Dear colleague,

The slope of a vertical excitation energy $\omega$ along a nuclear coordinate $x$ tells you how the transition shifts when the molecule is distorted. Added to the ground-state slope, it also gives the force on the nuclei in the excited state. I derive it here for configuration interaction singles (CIS) and for the Tamm–Dancoff approximation (TDA) to time-dependent density functional theory. You will see that the derivatives of the excitation amplitudes drop out, and that the derivatives of the orbitals can be replaced by the solution of one linear equation that serves all coordinates. At the end I evaluate the result for a model of the A $^1\Sigma^+$ state of LiH.

## Premises and notation

I use atomic units, clamped nuclei and a nonrelativistic, spin-free Hamiltonian. The ground state is a closed-shell determinant of real orbitals $\phi_p=\sum_\mu\chi_\mu C_{\mu p}$. The basis functions $\chi_\mu$ are real, linearly independent and smooth in $x$, and there are as many orbitals as basis functions. Indices $i,j$ label occupied orbitals, $a,b$ virtual ones, $p,q$ either kind, and Greek indices label basis functions. The excited state is a singlet, and all orbitals take part in the excitation.

The overlap matrix is $S$, the matrix of kinetic energy plus nuclear attraction is $h$, and the repulsion integrals are

$$(\mu\nu|\lambda\sigma)=\iint\frac{\chi_\mu(\mathbf r)\chi_\nu(\mathbf r)\,\chi_\lambda(\mathbf r')\chi_\sigma(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

At every geometry the orbitals are orthonormal:

$$C^{\mathsf T}SC=1.\tag{1}$$

Two kinds of matrix occur. An operator matrix $O$, such as $S$ or $h$, passes from Greek to orbital indices as $C^{\mathsf T}OC$. A density matrix $M$ passes from orbital to Greek indices as $CMC^{\mathsf T}$. The pairing

$$\langle M,O\rangle=\sum_{\mu\nu}M_{\mu\nu}O_{\mu\nu}=\sum_{pq}M_{pq}O_{pq}$$

then has the same value in both bases, so I keep one letter for both forms. To each density matrix belongs a function $\rho_M=\sum_{\mu\nu}M_{\mu\nu}\chi_\mu\chi_\nu$. The ground-state density matrix per spin, $D$, has $D_{ij}=\delta_{ij}$ and zeros in its other orbital blocks, and the electron density is $n=2\rho_D$.

To treat both methods together I take the ground-state energy to be

$$E_0=2\langle D,h\rangle+\sum_{\mu\nu\lambda\sigma}D_{\mu\nu}v_{\mu\nu\lambda\sigma}D_{\lambda\sigma}+\int e(n)\,d^3r+V_{\rm nn},\tag{2}$$

where $v_{\mu\nu\lambda\sigma}=2(\mu\nu|\lambda\sigma)-\eta\,(\mu\lambda|\nu\sigma)$ and $V_{\rm nn}$ is the nuclear repulsion. The constant $\eta$ is the fraction of Fock exchange. The exchange–correlation energy per volume, $e(n)$, is a smooth function of the local density, and primes on it denote derivatives with respect to $n$. I assume that the integrals containing it converge and may be differentiated under the integral sign. The choice $\eta=1$, $e=0$ gives Hartree–Fock theory and CIS; a nonzero $e$ gives Kohn–Sham theory and the TDA.

Varying $D$ in (2) gives $\delta E_0=2\langle\delta D,F\rangle$, with the Fock matrix

$$F_{\mu\nu}=h_{\mu\nu}+\sum_{\lambda\sigma}v_{\mu\nu\lambda\sigma}D_{\lambda\sigma}+\int e'\chi_\mu\chi_\nu\,d^3r.\tag{3}$$

The orbitals are self-consistent, which means $F_{ia}=0$ at every $x$. Varying $D$ once more gives $\delta F=G[\delta D]$, where

$$G[M]_{\mu\nu}=\sum_{\lambda\sigma}v_{\mu\nu\lambda\sigma}M_{\lambda\sigma}+2\int e''\rho_M\,\chi_\mu\chi_\nu\,d^3r.\tag{4}$$

I use this linear map for nonsymmetric $M$ as well. The permutation symmetry of the real integrals gives it two properties: $\langle M,G[N]\rangle=\langle N,G[M]\rangle$ and $G[M^{\mathsf T}]=G[M]^{\mathsf T}$.

With $f_{ia,jb}=\int e''\phi_i\phi_a\phi_j\phi_b\,d^3r$, define the symmetric matrices

$$\begin{aligned}A_{ia,jb}&=\delta_{ij}F_{ab}-\delta_{ab}F_{ij}+2(ia|jb)-\eta\,(ij|ab)+2f_{ia,jb},\\ B_{ia,jb}&=2(ia|jb)-\eta\,(ib|ja)+2f_{ia,jb}.\end{aligned}\tag{5}$$

Comparison with (4) shows that the last three terms of $A$ are the coefficient of $M_{jb}$ in $G[M]_{ia}$, and that $B$ is the coefficient of $M_{bj}$. The CIS or TDA excitation energy and its amplitudes are defined by

$$\sum_{jb}A_{ia,jb}X_{jb}=\omega X_{ia},\qquad\sum_{ia}X_{ia}^2=1.\tag{6}$$

Since I keep the full blocks $F_{ij}$ and $F_{ab}$, a rotation among the occupied or among the virtual orbitals transforms $A$ by an orthogonal similarity and leaves $\omega$ unchanged. The orbitals therefore need not be canonical.

My last two premises are that $\omega$ is a nondegenerate eigenvalue of $A$ and that $A+B$ is invertible. A superscript $x$ denotes the derivative at fixed $C$, which acts on the basis functions and the nuclear positions. In particular, $S^x_{pq}$ means $(C^{\mathsf T}S^xC)_{pq}$.

## Step 1. How the orbitals follow the nuclei

The matrix $C$ is invertible, so its derivative can be written $dC/dx=CU$. Differentiating (1) gives $U+U^{\mathsf T}+S^x=0$. This fixes the symmetric part of $U$ and leaves an antisymmetric part $\kappa$:

$$U=\kappa-\tfrac12S^x.\tag{7}$$

Let $\delta$ now denote the part of $d/dx$ that comes from the change of $C$. A density matrix with fixed orbital elements has the Greek-index form $CMC^{\mathsf T}$. Expressed in the orbitals of the reference geometry, its change is

$$\delta M=UM+MU^{\mathsf T}.\tag{8}$$

The orbital elements of the Fock matrix change through the integrals, through the two factors of $C$, and through $D$. Because $F_{ia}$ stays zero,

$$0=F^x_{ia}+(U^{\mathsf T}F+FU)_{ia}+G[UD+DU^{\mathsf T}]_{ia}.$$

Insert (7) and write $u_{ia}=\kappa_{ai}=-\kappa_{ia}$. In the second term, $\kappa$ contributes $\sum_bF_{ab}u_{ib}-\sum_jF_{ij}u_{ja}$. In the third, it contributes $\delta D_{ia}=\delta D_{ai}=u_{ia}$. The occupied–occupied and virtual–virtual blocks of $\kappa$ contribute to neither. By (5), these pieces add up to $(A+B)u$, so that

$$\begin{aligned}(A+B)\,u&=-b,\\ b_{ia}&=F^x_{ia}-\tfrac12(S^xF+FS^x)_{ia}-\tfrac12G[S^xD+DS^x]_{ia}.\end{aligned}\tag{9}$$

These are the coupled-perturbed equations. They show that $A+B$ is the Jacobian of the conditions $F_{ia}=0$ with respect to occupied–virtual rotations. As it is invertible, the implicit function theorem supplies orbitals that are smooth in $x$. The matrix $A$ is then smooth, and so are its nondegenerate eigenvalue $\omega$ and the normalised eigenvector.

The right-hand side $b$ depends on which coordinate is moved, so using (9) directly would take one solution per coordinate. The following steps remove $u$ from the gradient.

## Step 2. The amplitude derivatives drop out

Regard $X$ for the moment as a column vector, so that $\omega=X^{\mathsf T}AX$. The symmetry of $A$ and (6) give

$$\frac{d\omega}{dx}=X^{\mathsf T}\frac{dA}{dx}X+2\omega\,X^{\mathsf T}\frac{dX}{dx}.$$

The last term is $\omega$ times the derivative of $X^{\mathsf T}X=1$, and it vanishes. You may therefore freeze the numbers $X_{ia}$ at their reference values when taking the first derivative.

From here on I treat $X$ as a density matrix whose occupied–virtual block is $X_{ia}$ and whose other blocks are zero, and I abbreviate $g=G[X]$. Neither matrix is assumed symmetric. Inserting (5) into the quadratic form gives

$$\omega=\langle T,F\rangle+\langle X,g\rangle,\tag{10}$$

where the coefficients of the Fock elements define the unrelaxed difference density matrix:

$$T_{ab}=\sum_iX_{ia}X_{ib},\qquad T_{ij}=-\sum_aX_{ia}X_{ja},\qquad T_{ia}=T_{ai}=0.\tag{11}$$

## Step 3. Adding a term that vanishes

Let $Z$ be a symmetric density matrix with constant elements $Z_{ia}=Z_{ai}$ and zero diagonal blocks. Self-consistency makes $\langle Z,F\rangle=2\sum_{ia}Z_{ia}F_{ia}$ vanish at every $x$, whatever values the $Z_{ia}$ have. With frozen amplitudes, the function

$$L=\langle P,F\rangle+\langle X,G[X]\rangle,\qquad P=T+Z,\tag{12}$$

thus has the same value and slope as $\omega$ at the reference geometry. The chain rule splits that slope as $d\omega/dx=L^x+\delta L$. The $Z_{ia}$ are still free, and I shall choose them to simplify $\delta L$.

## Step 4. The response of $L$ to the orbitals

A change of $C$ alters $P$, $X$ and $D$ according to (8). The change of $P$ contributes $\langle\delta P,F\rangle$. The change of $X$ contributes $2\langle\delta X,g\rangle$, by the first property of $G$. The change of $D$ acts through the Fock matrix, giving $\langle P,G[\delta D]\rangle=\langle\delta D,G[P]\rangle$.

It also acts through $e''(n)$ in the part $2\int e''\rho_X^2\,d^3r$ of $\langle X,G[X]\rangle$. Since $\delta n=2\rho_{\delta D}$, this last contribution is $\langle\delta D,Y\rangle$ with

$$Y_{\mu\nu}=4\int e'''\rho_X^2\,\chi_\mu\chi_\nu\,d^3r.$$

For CIS, $Y=0$. Collecting the contributions, we have

$$\delta L=\langle\delta P,F\rangle+2\langle\delta X,g\rangle+\langle\delta D,G[P]+Y\rangle.$$

In the orbital basis, cyclic permutation under the trace gives

$$\langle UM+MU^{\mathsf T},O\rangle=\langle U,\,OM^{\mathsf T}+O^{\mathsf T}M\rangle.$$

Apply this to each term, noting that $P$, $F$, $D$, $G[P]$ and $Y$ are symmetric. The result is $\delta L=2\langle U,W\rangle$, where

$$W=FP+gX^{\mathsf T}+g^{\mathsf T}X+(G[P]+Y)D\tag{13}$$

and all products are taken in the orbital basis. With (7) and the antisymmetry of $\kappa$, the slope becomes

$$\frac{d\omega}{dx}=L^x-\langle W,S^x\rangle+\sum_{pq}\kappa_{pq}\,(W_{pq}-W_{qp}).\tag{14}$$

The unknown rotation $\kappa$ disappears if $W$ is symmetric. I now examine $W$ block by block.

## Step 5. The diagonal blocks are already symmetric

In this step let $X$ stand for its rectangular occupied–virtual block, and let the subscripts o and v mark occupied and virtual blocks. Then $T_{\rm oo}=-XX^{\mathsf T}$ and $T_{\rm vv}=X^{\mathsf T}X$. Because $F_{\rm ov}=0$, equation (13) gives

$$\begin{aligned}W_{\rm oo}&=-F_{\rm oo}XX^{\mathsf T}+g_{\rm ov}X^{\mathsf T}+(G[P]+Y)_{\rm oo},\\ W_{\rm vv}&=F_{\rm vv}X^{\mathsf T}X+(g_{\rm ov})^{\mathsf T}X.\end{aligned}$$

The eigenvalue equation (6) reads $g_{\rm ov}=\omega X-XF_{\rm vv}+F_{\rm oo}X$. When you substitute it, the first term of each line cancels, leaving

$$\begin{aligned}W_{\rm oo}&=\omega XX^{\mathsf T}-XF_{\rm vv}X^{\mathsf T}+(G[P]+Y)_{\rm oo},\\ W_{\rm vv}&=\omega X^{\mathsf T}X+X^{\mathsf T}F_{\rm oo}X.\end{aligned}\tag{15}$$

Both blocks are symmetric for any $Z$. Rotations within the occupied space or within the virtual space therefore drop out of (14). No division by a difference of orbital energies was needed, so the argument allows degenerate occupied orbitals and degenerate virtual orbitals.

## Step 6. The Z-vector equation

The two off-diagonal blocks of (13) are

$$\begin{aligned}W_{ia}&=\sum_jF_{ij}Z_{ja}+\sum_jg_{ji}X_{ja},\\ W_{ai}&=\sum_bF_{ab}Z_{ib}+\sum_bg_{ab}X_{ib}+G[P]_{ia}+Y_{ia}.\end{aligned}\tag{16}$$

Subtract the first from the second and split $G[P]=G[T]+G[Z]$. The terms containing $Z$ are

$$\sum_bF_{ab}Z_{ib}-\sum_jF_{ij}Z_{ja}+G[Z]_{ia}=[(A+B)Z]_{ia},$$

which is the combination met in Step 1. The remaining terms define

$$R_{ia}=G[T]_{ia}+Y_{ia}+\sum_bg_{ab}X_{ib}-\sum_jg_{ji}X_{ja}.\tag{17}$$

Setting $Z=0$ in (14) shows you what $R$ means: an occupied–virtual rotation $u$ changes $\omega$ at the rate $2\sum_{ia}R_{ia}u_{ia}$. For general $Z$ we have $W_{ai}-W_{ia}=[(A+B)Z+R]_{ia}$, so $W$ is symmetric when

$$\boxed{(A+B)\,Z=-R.}\tag{18}$$

This is the Z-vector equation, and it has a unique solution because $A+B$ is invertible. It contains no derivative with respect to $x$, so one solution for the chosen state serves every coordinate. The matrix $B$ appears in it, although it is absent from (6), because (18) describes the response of the ground-state orbitals.

## Step 7. The gradient

It remains to evaluate $L^x$ by differentiating (12) with the Greek-index matrices $P$, $X$ and $D$ held fixed. The one-electron part is $\langle P,h^x\rangle$. In the exchange parts I interchange the summation labels $\nu$ and $\lambda$, so that every repulsion integral appears as $(\mu\nu|\lambda\sigma)$. Its coefficient is then

$$\Gamma_{\mu\nu\lambda\sigma}=2P_{\mu\nu}D_{\lambda\sigma}+2X_{\mu\nu}X_{\lambda\sigma}-\eta\,(P_{\mu\lambda}D_{\nu\sigma}+X_{\mu\lambda}X_{\nu\sigma}).\tag{19}$$

The exchange–correlation part of $L$ is $\int(e'\rho_P+2e''\rho_X^2)\,d^3r$. With $\rho_M^x=\sum_{\mu\nu}M_{\mu\nu}(\chi_\mu\chi_\nu)^x$ and $n^x=2\rho_D^x$, its derivative is

$$L^x_{\rm xc}=\int\left[e'\rho_P^x+(e''\rho_P+2e'''\rho_X^2)\,n^x+4e''\rho_X\rho_X^x\right]d^3r.\tag{20}$$

Equation (18) removes the last term of (14), and we arrive at

$$\boxed{\frac{d\omega}{dx}=\operatorname{tr}(Ph^x)+\sum_{\mu\nu\lambda\sigma}\Gamma_{\mu\nu\lambda\sigma}(\mu\nu|\lambda\sigma)^x-\operatorname{tr}(WS^x)+L^x_{\rm xc}.}\tag{21}$$

Here $W$ is taken to Greek indices as a density matrix, $CWC^{\mathsf T}$. For CIS, put $\eta=1$ and $L^x_{\rm xc}=0$. The formula holds under the premises above: a self-consistent real closed-shell reference with the energy (2), a nondegenerate singlet root, and an invertible $A+B$.

To use it, you solve (6), form $T$ and $R$ from (11) and (17), and solve (18) once. You then build $W$ from (15) and the first line of (16), with $W_{ai}=W_{ia}$, and contract with the derivative integrals of each coordinate.

## Three consequences

First, $P$ carries no net charge. By (1), $\operatorname{tr}(PS)$ is the sum of the diagonal orbital elements of $P$. The matrix $Z$ has none, and the two blocks of $T$ cancel:

$$\operatorname{tr}(PS)=\sum_aT_{aa}+\sum_iT_{ii}=1-1=0.$$

Second, let $x$ stand for a parameter that enters smoothly through a real, symmetric, spin-free $h$, with the basis functions, $\eta$ and the function $e(n)$ fixed. Steps 1–7 then apply unchanged, and (21) reduces to $d\omega/dx=\operatorname{tr}(Ph^x)$. For a uniform electric field along $z$, $h^x$ is the matrix of the electron coordinate $z$. The dipole moment, defined as minus the field derivative of the energy, therefore changes on excitation by $-\int z\,\rho_P\,d^3r$. In this sense $P$ is the relaxed difference density matrix, with $Z$ supplying the orbital relaxation.

Third, the same steps give the ground-state slope. From (8), $\delta E_0=2\langle\delta D,F\rangle=4\langle U,FD\rangle$. The orbital-basis matrix $W_0=2FD$ is symmetric because $F_{ia}=0$, so $\kappa$ drops out and

$$\frac{dE_0}{dx}=2\langle D,h^x\rangle+\sum_{\mu\nu\lambda\sigma}D_{\mu\nu}v^x_{\mu\nu\lambda\sigma}D_{\lambda\sigma}+\int e'n^x\,d^3r-\langle W_0,S^x\rangle+V_{\rm nn}^x.\tag{22}$$

The force along $x$ in the excited state is $-(dE_0/dx+d\omega/dx)$.

## Illustration: the A $^1\Sigma^+$ state of LiH

I apply CIS to a four-electron model of the molecule. The Li nucleus sits at the origin and the H nucleus at $z=x$, so $x$ is the bond length and $V_{\rm nn}=3/x$. The basis consists of four normalised spherical Gaussians, $\chi_\mu=(2\alpha_\mu/\pi)^{3/4}\exp(-\alpha_\mu|\mathbf r-z_\mu\hat{\mathbf z}|^2)$. Their exponents and offsets are assumed parameters, and all results below belong to this model.

| Function | Assumed exponent (bohr$^{-2}$) | Centre $z_\mu$ (bohr) |
|---|---|---|
| Li core | 2.0 | 0 |
| Li valence, far from H | 0.05 | −1.0 |
| Li valence, near H | 0.05 | +1.0 |
| H | 0.25 | $x$ |

The sum and difference of the two valence functions are even and odd in $z$, and stand for the 2s and 2p$_\sigma$ orbitals of Li. The H function moves with its nucleus, so $S^x$ is nonzero. There are two occupied and two virtual orbitals, hence four amplitudes. Every basis function is axially symmetric, so all four singlet roots are $^1\Sigma^+$ states, and the lowest is the model's A state.

For a pair $\mu\nu$, put $\beta=\alpha_\mu+\alpha_\nu$, $m=\alpha_\mu\alpha_\nu/\beta$, $d=z_\mu-z_\nu$ and $\zeta=(\alpha_\mu z_\mu+\alpha_\nu z_\nu)/\beta$. By the Gaussian product theorem, $\chi_\mu\chi_\nu$ is $S_{\mu\nu}$ times a unit Gaussian charge of exponent $\beta$ centred at $\zeta$. Two such charges a distance $s$ apart have the Coulomb energy $\Phi(w,s)=\operatorname{erf}(s/\sqrt w)/s$, where $w$ is the sum of their inverse exponents and $\Phi(w,0)=2/\sqrt{\pi w}$. A point nucleus has inverse exponent zero. The integrals are therefore

$$\begin{aligned}S_{\mu\nu}&=(4m/\beta)^{3/4}\exp(-md^2),\\ h_{\mu\nu}&=S_{\mu\nu}\left[m(3-2md^2)-3\Phi(1/\beta,\zeta)-\Phi(1/\beta,\zeta-x)\right],\\ (\mu\nu|\lambda\sigma)&=S_{\mu\nu}S_{\lambda\sigma}\,\Phi(1/\beta+1/\tilde\beta,\ \zeta-\tilde\zeta),\end{aligned}$$

where the first term of $h$ is the kinetic energy and the tildes refer to the pair $\lambda\sigma$. Differentiating these expressions with respect to $x$ gives all the derivative integrals in (21) and (22).

I choose $x=$ 3.0 bohr, or 1.59 Å, and solve $F_{ia}=0$ by Newton iteration with the Jacobian $A+B$. The starting occupied space is spanned by the core function and by a combination of the other three functions with the assumed coefficients −0.1, 0.5 and 0.7, in the order of the table. The lowest root of (6) is $\omega=$ 0.1365 hartree, or 3.72 eV. The next lies at 9.30 eV, so the A state is nondegenerate. The smallest eigenvalue of $A+B$ is 0.146 hartree, which is positive, so this matrix is invertible and both premises are met.

The vector $R_{ia}$ has a Euclidean length of 0.135 hartree, and the solution $Z_{ia}$ of (18) has length 0.620. The three terms of (21) follow. For an independent check, I also reconverge the orbitals and solve (6) again at bond lengths displaced by ±0.001 bohr, and take the central difference of $\omega$.

| Quantity | Value (hartree/bohr) |
|---|---|
| One-electron term, $\operatorname{tr}(Ph^x)$ | -0.184169 |
| Two-electron term, containing $\Gamma$ | 0.169802 |
| Overlap term, $-\operatorname{tr}(WS^x)$ | 0.014750 |
| Their sum, $d\omega/dx$ | 0.000383 |
| Central difference of $\omega$ | 0.000383 |

The analytic slope agrees with the central difference. If you set $Z=0$ in $P$, in $\Gamma$, in (15) and in the first line of (16), you obtain -0.021803 hartree/bohr instead, so the terms in $Z$ contribute 0.022186 hartree/bohr.

The plot compares the two slopes, drawn as straight lines through the value of $\omega$ at $x=$ 3.0 bohr, with the excitation energies reconverged at displacements of ±0.001 bohr, all basis exponents and Li offsets being held fixed. The reconverged points lie on the nearly flat tangent given by (21), whereas the line with $Z=0$ falls steeply. At this geometry the orbital relaxation almost cancels the unrelaxed slope, and omitting it would give you the wrong sign.

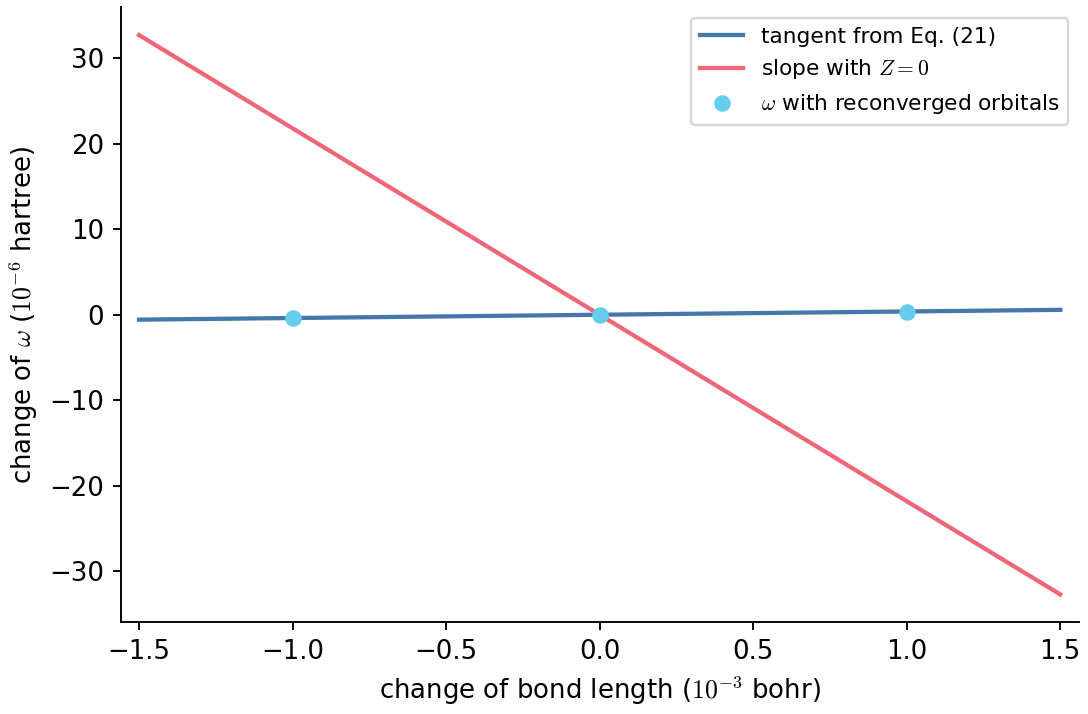

In laboratory units, the model's vertical transition energy changes with bond length at the rate 0.0197 eV/Å. Equation (22) gives a ground-state slope of −2.04 eV/Å. Counting a force that lengthens the bond as positive, the force along the bond in the model's A state at this geometry is therefore 2.02 eV/Å.